# Half-width of the half-order beams from a c(2×2) layer with random antiphase walls

## Question

Oxygen on Ni(001) forms a c(2×2) layer: it fills every second site of a square lattice of spacing $b$, like one colour of a chessboard. Number the columns by $m$ (along $x$) and the sites within a column by $l$ (along $y$). The occupation is

$$
n_{ml}=\tfrac12\left[1+s_m(-1)^{m+l}\right],\qquad s_m=\pm1 ,
$$

where $s_m$ says which colour is filled in column $m$. At each boundary between neighbouring columns an antiphase wall occurs independently with probability $p$, and it reverses the sign of $s_m$. The walls are straight and run along $y$.

I scan the half-order beam along $x$. What is its half-width at half maximum for $p=$ 0.1, and do the integer-order beams broaden too?

## Answer

The half-width is $2p/b$ to first order in $p$, and the integer orders are not broadened by the walls. The premises are single (kinematic) scattering, identical O scatterers on exact lattice sites, and an undistorted Ni lattice. The momentum transfer $(q_x,q_y)$ parallel to the surface is in radians per length. For numbers I use an assumed site spacing $b=$ 0.25 nm, so the widths in nm⁻¹ are those of the model.

### A wrong attempt

**This attempt is wrong, and so is its result $p/b$.**

> Two columns $n$ steps apart scatter coherently if no wall lies between them. The probability of that is $(1-p)^{|n|}$, so
>
> $$\langle s_m s_{m+n}\rangle=(1-p)^{|n|}.$$
>
> With $\rho=1-p$ and $Q$ measured from the centre of the half-order beam, summing over all separations gives
>
> $$S_{\text{wrong}}(Q)=\sum_{n=-\infty}^{\infty}\rho^{|n|}e^{-iQbn}=\frac{1-\rho^2}{1+\rho^2-2\rho\cos Qb}.$$
>
> This falls to half its maximum where $\sin(Qb/2)=(1-\rho)/(2\sqrt\rho)$. For small $p$ the half-width is therefore $p/b$, which is 0.400 nm⁻¹ here.

### The symptom

Set $p=\tfrac12$. Each column then has the same sign as its neighbour or the opposite one with equal chance, whatever the earlier signs were. The signs are independent fair coin tosses, so $\langle s_m s_{m+n}\rangle=0$ for every $n\neq0$, and the profile must be flat.

The attempt gives $\langle s_m s_{m+1}\rangle=\tfrac12$ instead. Its profile still has a peak, higher than its minimum by the factor

$$\left(\frac{1+\rho}{1-\rho}\right)^2$$

with $\rho=\tfrac12$, which is 9. Independent signs cannot produce that peak.

### The faulty line

The faulty line is $\langle s_m s_{m+n}\rangle=(1-p)^{|n|}$. It counts the pairs without a wall as $+1$ and all other pairs as $0$. But a pair with one wall between its columns contributes $-1$, and a pair with two walls contributes $+1$.

For neighbours the correct average is

$$
\langle s_m s_{m+1}\rangle=(1-p)(+1)+p(-1)=1-2p .
$$

A wall removes a positive term and also puts a negative one in its place. That is where the missing factor of two comes from.

### The mended derivation

**1. Separate the beams.** Let the layer have $N$ columns of $M$ sites, with $M$ even, and leave out the common scattering factor of an O atom. Summing over one column gives

$$
\sum_{l=0}^{M-1} n_{ml}\,e^{-iq_y bl}=
\begin{cases}
M/2, & q_y=0,\\[2pt]
\tfrac{M}{2}\,s_m(-1)^m, & q_y=\pi/b .
\end{cases}
$$

On the half-order row $q_y=\pi/b$, write $q_x=\pi/b+Q$. The factor $(-1)^m$ cancels the phase $e^{-i\pi m}$, and the amplitude becomes

$$
A(Q)=\frac M2\sum_{m=0}^{N-1}s_m e^{-iQbm}.
$$

Thus $Q$ is measured from the half-order position $(\pi/b,\pi/b)$. The undistorted Ni lattice has period $b$ along $y$, so it adds nothing on this row.

**2. Average over the walls.** Among $n$ boundaries, $k$ walls occur with binomial probability and give the sign $(-1)^k$:

$$
\langle s_m s_{m+n}\rangle=\sum_{k=0}^{n}\binom nk(-p)^k(1-p)^{n-k}=(1-2p)^n\equiv r^n .
$$

The decay rate per column is $-\ln(1-2p)$, against $-\ln(1-p)$ in the attempt. Their ratio tends to 2 as $p\to0$.

**3. Sum over separations.** The mean intensity per column, divided by $(M/2)^2$, is

$$
\frac{\langle|A|^2\rangle}{N(M/2)^2}=\sum_{|n|<N}\left(1-\frac{|n|}{N}\right)r^{|n|}e^{-iQbn}.
$$

For $0<p<1$ we have $|r|<1$, and the limit $N\to\infty$ gives two geometric series:

$$
\boxed{S(Q)=\frac{1-r^2}{1+r^2-2r\cos Qb},\qquad r=1-2p}
$$

At $p=\tfrac12$ this is $S=1$, the flat profile that the coin tosses require. Its average over one period $2\pi/b$ is 1 for every such $p$, because only the $n=0$ term survives the averaging. The walls spread the half-order intensity without changing its total.

**4. Find the half-width.** Take $p<\tfrac12$, so that $r>0$ and the maximum lies at $Q=0$. Rewrite the denominator as

$$
1+r^2-2r\cos Qb=(1-r)^2+4r\sin^2\frac{Qb}{2}.
$$

The intensity is half its maximum when the two terms on the right are equal:

$$
\sin\frac{Q_{1/2}b}{2}=\frac{1-r}{2\sqrt r}=\frac{p}{\sqrt{1-2p}} .
$$

Hence

$$
\boxed{Q_{1/2}=\frac2b\arcsin\frac{p}{\sqrt{1-2p}}=\frac{2p}{b}+\frac{2p^2}{b}+O(p^3)}
$$

The arcsine needs an argument no larger than 1, which means $p\le\sqrt2-1$. For larger $p$ below $\tfrac12$, the profile does not fall to half its maximum anywhere.

The full half-width bends upward from the first-order line $2p/b$ as $p$ grows, while the wrong result $p/b$ lies below both for every $p>0$ shown. All three are plotted against the wall probability $p$, with the assumed site spacing held at $b=$ 0.25 nm.

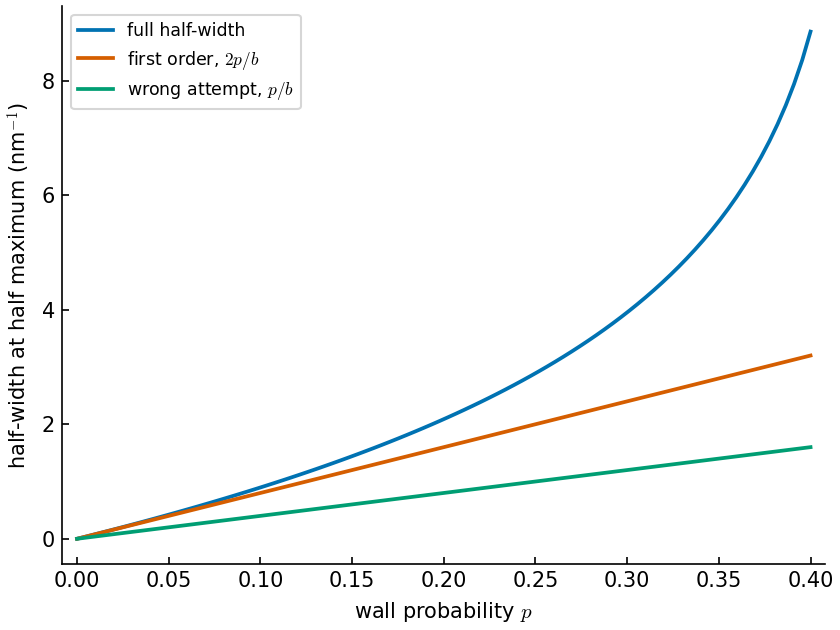

**5. Check the integer orders.** At $q_y=0$ the column sum is $M/2$, with no $s_m$ in it. The O amplitude is then

$$
\frac M2\sum_{m=0}^{N-1}e^{-iq_xbm},
$$

whatever the walls do. Its first zeros lie $2\pi/(Nb)$ from the beam centre, so its width is set by the size of the layer and vanishes as $N\to\infty$. The Ni lattice contributes a term that is also free of $s_m$. The integer orders therefore stay sharp.

### The size of the error

For $p=$ 0.1 and the assumed $b=$ 0.25 nm:

| Expression for the half-width | Value (nm⁻¹) |
|---|---:|
| $p/b$ (wrong) | 0.400 |
| $2p/b$ (first order) | 0.800 |
| $(2/b)\arcsin\left(p/\sqrt{1-2p}\right)$ | 0.896 |

The wrong value is 55.4 % below the full half-width. Most of that is the lost factor of two. The rest comes from stopping at first order: the full half-width exceeds $2p/b$ by 12.0 %.

The slip also spoils the reverse calculation. Suppose the full half-width above is read from a scan and $p$ is inferred from it. The wrong rule $p=Q_{1/2}b$ returns 0.224 instead of 0.1. The mean distance between walls is $b/p$, so it would come out as 1.12 nm instead of 2.50 nm. The correct inversion is

$$
p=u\left(\sqrt{1+u^2}-u\right),\qquad u=\sin\frac{Q_{1/2}b}{2},
$$

which follows from solving $p^2=u^2(1-2p)$ for its positive root.